# Saturation of deprotection by first-order acid loss

## The model and the result

Consider a model chemically amplified resist whose polymer carries *tert*-butoxycarbonyl (tBOC) protecting groups. Exposure has left a uniform concentration $H_0$ of free acid, and a bake at constant temperature starts at $t=0$. Let $H(t)$ be the free-acid concentration, $M(t)$ the concentration of groups still protected, and $m=M(t)/M(0)$ the protected fraction. The model has three premises.

1. Acid removes protecting groups irreversibly at the rate $kH^nM$ per unit volume, with constant $k>0$ and reaction order $n>0$. The acid is a catalyst, so this reaction consumes none of it.
2. The polymer traps acid irreversibly at the rate $k_LH$ per unit volume. The constant $k_L>0$ does not depend on how far deprotection or trapping has gone.
3. No acid is generated during the bake, and none is carried into or out of the region considered.

Define the initial deprotection rate per group, $r$, and a pure number $D$:

$$r=kH_0^n,\qquad D=\frac{kH_0^n}{nk_L}.$$

The result to be derived is

$$m(t)=\exp\left[-D\left(1-e^{-nk_Lt}\right)\right],\tag{1}$$

with the nonzero limit for an endless bake

$$m_\infty=e^{-D}=\exp\left(-\frac{kH_0^n}{nk_L}\right).\tag{2}$$

Route 1 integrates rate equations in time. Route 2 counts random molecular events. Answer each **Predict** question before reading the step below it.

## Route 1: integrating the rate equations

### Step 1. Follow the acid

The premises give

$$\frac{dH}{dt}=-k_LH,\qquad \frac{dm}{dt}=-kH^nm,$$

with $H(0)=H_0$ and $m(0)=1$. The first equation does not contain $m$, so it can be solved by itself. It says that the derivative of $He^{k_Lt}$ vanishes, and hence

$$H(t)=H_0e^{-k_Lt}.$$

> **Predict.** The acid decays with time constant $1/k_L$. With what time constant does the deprotection rate per group decay?

Raising $H$ to the power $n$ multiplies the exponent by $n$:

$$kH^n=re^{-nk_Lt}.$$

The time constant is $1/(nk_L)$.

### Step 2. Find an integrating factor

Define the accumulated rate

$$\Phi(t)=\int_0^t kH(u)^n\,du.$$

> **Predict.** Which combination of $m$ and $\Phi$ stays constant during the bake?

The product $me^{\Phi}$ does, because

$$\frac{d}{dt}\left(me^{\Phi}\right)=e^{\Phi}\left(\frac{dm}{dt}+kH^nm\right)=0.$$

Its initial value is 1, so

$$m(t)=e^{-\Phi(t)}.\tag{3}$$

### Step 3. Do the integral

> **Predict.** The acid concentration is positive at every finite time. Does that force $m$ to zero?

By Eq. (3), $m$ tends to zero if and only if $\Phi$ grows without bound. Here

$$\Phi(t)=r\int_0^t e^{-nk_Lu}\,du=D\left(1-e^{-nk_Lt}\right),$$

which rises toward the finite value $D$. Substitution in Eq. (3) gives Eq. (1), and $t\to\infty$ gives Eq. (2).

Letting $k_L\to0$ at fixed $t$ gives $\Phi=rt$, so without trapping $m=e^{-rt}$. Since $D=r/(nk_L)$, an endless bake with trapping deprotects as much as a loss-free bake of duration $1/(nk_L)$.

### Step 4. Apply the result

Take these assumed parameters for the model tBOC resist: order $n$ = 2, initial acid $H_0$ = 0.04 nm$^{-3}$, rate constant $k$ = 50 nm$^6$/s and trapping constant $k_L$ = 0.01 s$^{-1}$. Then $r$ = 0.0800 s$^{-1}$, and trapping is slow in the sense that $k_L<r$. The model has $D$ = 4 and $1/(nk_L)$ = 50 s.

> **Predict.** If the initial acid is halved, does the final protected fraction double?

Halving $H_0$ divides $D$ by $2^n$, so $m_\infty$ is raised to the power $2^{-n}$. For $n=2$ the new value is the fourth root of the old one, which here is 20.1 times as large.

| Bake time (s) | $m$, acid $H_0$, no trapping | $m$, acid $H_0$ | $m$, acid $H_0/2$ |
|---|---|---|---|
| 30 | 0.0907 | 0.165 | 0.637 |
| 60 | 0.00823 | 0.0611 | 0.497 |
| 120 | 6.77 × 10⁻⁵ | 0.0263 | 0.403 |
| endless | 0 | 0.0183 | 0.368 |

Suppose that development requires $m$ to fall to an assumed threshold $m_*$ = 0.2, and write $L=\ln(1/m_*)$.

> **Predict.** Can a longer bake make up for any shortage of acid?

The threshold requires $\Phi=L$, whereas $\Phi<D$ at every finite time. It is therefore out of reach when $D\le L$. When $D>L$, solving Eq. (1) for the time gives

$$t_*=-\frac{1}{nk_L}\ln\left(1-\frac{L}{D}\right).$$

The condition $D>L$ means that the initial acid must exceed

$$H_c=\left(\frac{nk_LL}{k}\right)^{1/n}=H_0\left(\frac{L}{D}\right)^{1/n}.$$

In the model $H_c$ = 0.0254 nm$^{-3}$. The region with acid $H_0$ reaches the threshold after 25.7 s. The region with acid $H_0/2$ lies below $H_c$, and no bake time brings it to the threshold.

The threshold test of Step 4 can be read from a plot of Eq. (1) against bake time for three initial acid concentrations, with $n$ = 2, $k$ = 50 nm$^6$/s and $k_L$ = 0.01 s$^{-1}$ held fixed. The curve for $H_0$ crosses $m_*$ at $t_*$, the curve for $H_c$ approaches $m_*$ without reaching it, and the curve for $H_0/2$ levels off above it, at 0.368. Only the comparison curve without trapping, $m=e^{-rt}$, tends to zero.

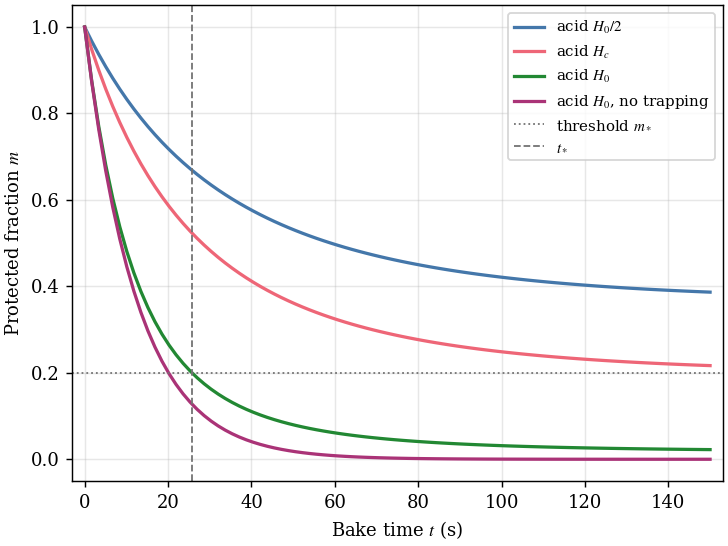

## Route 2: counting molecular races

### Step 1. Set up the events

Take a well-mixed volume $V$ that starts with $N=H_0V$ acid molecules, and mark one protected group in it. For this route let $n\ge1$, and restate the kinetics as probabilities.

- Each free acid molecule is trapped with constant probability $k_L$ per unit time, independently of the other molecules and of the protecting groups.
- While $j$ molecules are free, the marked group reacts with probability $q_j=k(j/V)^n=r(j/N)^n$ per unit time.
- Neither process has memory of earlier events.

All groups are equivalent, so the probability that the marked group survives equals the expected protected fraction.

> **Predict.** With $j$ molecules free, at what rate does the next trapping occur?

The probability that all $j$ remain free for a further time $u$ is $(e^{-k_Lu})^j$. The waiting time is therefore exponential, with rate $p_j=jk_L$.

### Step 2. Decide one race

> **Predict.** What is the probability that the next trapping comes before the marked group reacts?

Trapping occurs between $u$ and $u+du$ with probability $p_je^{-p_ju}du$, and the group lasts until then with probability $e^{-q_ju}$. Summing over $u$ gives

$$\int_0^\infty p_je^{-(p_j+q_j)u}\,du=\frac{p_j}{p_j+q_j}=\frac{1}{1+y_j},$$

where

$$y_j=\frac{q_j}{p_j}=\frac{nD}{N}\left(\frac jN\right)^{n-1}.$$

### Step 3. Chain the races

To remain protected while the acid count falls from $N$ to $J$, the group must survive the races at $j=N,N-1,\dots,J+1$. Because there is no memory, the probabilities multiply:

$$P_{N,J}=\prod_{j=J+1}^{N}\frac{1}{1+y_j}.\tag{4}$$

At $J=0$ no acid is left. Thus $P_{N,0}$ is the probability of surviving an endless bake, and as a finite product of positive factors it is positive.

> **Predict.** Let $N$ and $V$ grow at fixed $H_0$. Does the growing number of races drive the product to zero?

There are at most $N$ races, but for $n\ge1$ each has $y_j\le nD/N$. The inequality $y-y^2/2\le\ln(1+y)\le y$, valid for $y\ge0$, then gives

$$0\le\ln P_{N,J}+\sum_{j=J+1}^{N}y_j\le\frac{(nD)^2}{2N}.$$

The right side tends to zero, so $\ln P_{N,J}$ has the same limit as $-\sum y_j$. Let $J/N$ tend to a fixed fraction $x$, with $0\le x<1$. The sum is a Riemann sum of step $1/N$:

$$\sum_{j=J+1}^{N}y_j\;\longrightarrow\;nD\int_x^1 v^{n-1}\,dv=D(1-x^n).$$

Hence

$$P_{N,J}\longrightarrow\exp\left[-D(1-x^n)\right].\tag{5}$$

Setting $J=0$, so that $x=0$, gives Eq. (2) without the time dependence of the acid having been found.

### Step 4. Restore the clock

> **Predict.** The time $T$ at which the count reaches $J$ is random. Does it stay random as $N$ grows with $x>0$ fixed?

The time $T$ is a sum of independent exponential waits, each with mean $1/p_j$ and variance $1/p_j^2$. Its mean is

$$\langle T\rangle=\frac1{k_L}\sum_{j=J+1}^{N}\frac1j\;\longrightarrow\;\frac1{k_L}\int_x^1\frac{dv}{v}=\frac1{k_L}\ln\frac1x.$$

Using $1/j^2<1/(j-1)-1/j$, its variance obeys

$$\operatorname{Var}T=\frac1{k_L^2}\sum_{j=J+1}^{N}\frac1{j^2}<\frac{1}{Jk_L^2}\;\longrightarrow\;0.$$

So $T$ concentrates at the time $t=k_L^{-1}\ln(1/x)$, that is, $x=e^{-k_Lt}$.

It remains to compare survival up to the random time $T$ with survival up to the fixed time $t$. For any given history of the acid, the reaction rate of the marked group is at most $r$, so its survival probability changes by at most $r$ per unit time. Averaged over histories, the two survival probabilities differ by at most

$$r\,\langle|T-t|\rangle\le r\sqrt{\operatorname{Var}T+(\langle T\rangle-t)^2},$$

where the Cauchy–Schwarz inequality has been used. This bound tends to zero. We may therefore put $x=e^{-k_Lt}$ in Eq. (5), and the outcome is Eq. (1).

## What each route assumes

**Both routes** assume a uniform region with constant $k$ and $k_L$, irreversible deprotection and irreversible trapping. Both assume that the acid evolves independently of the protecting groups. Route 1 needs this to solve for $H$ first. Route 2 needs it to treat the trapping times as independent of the fate of the marked group.

**Route 1** treats $H$ and $m$ as continuous quantities without fluctuations, and holds for any $n>0$. Equation (3) follows for any continuous, nonnegative acid history. First-order loss enters afterwards, where it makes the integral of $H^n$ finite and fixes its value.

**Route 2** treats acid as discrete molecules with independent, memoryless lifetimes, all shared by every group in the volume. It assumes that the law $k(j/V)^n$ holds at each count $j$, and it uses $n\ge1$ to bound the $y_j$. It yields an expected fraction, and reaches Eqs. (1) and (2) in the limit $N\to\infty$ at fixed $H_0$.

> **Predict.** For $n=1$ and finite $N$, does Route 2 leave more or less protection than Route 1?

For $n=1$ every $y_j$ equals $D/N$, so Eq. (4) gives $P_{N,0}=(1+D/N)^{-N}$. Since $\ln(1+D/N)<D/N$, this exceeds $e^{-D}$: more protection remains.

For the model resist with $n=2$, Eq. (4) gives the following values.

| Acid molecules $N$ | Volume $V$ (nm$^3$) | $P_{N,0}$ | $P_{N,0}/m_\infty$ |
|---|---|---|---|
| 10 | 250 | 0.0297 | 1.62 |
| 50 | 1250 | 0.0207 | 1.13 |
| 200 | 5000 | 0.0189 | 1.03 |

All three values lie above the continuum value $m_\infty$ = 0.0183, and the excess shrinks from row to row. By Eq. (5) it vanishes as $N\to\infty$, where both routes leave the protected fraction $\exp[-kH_0^n/(nk_L)]$.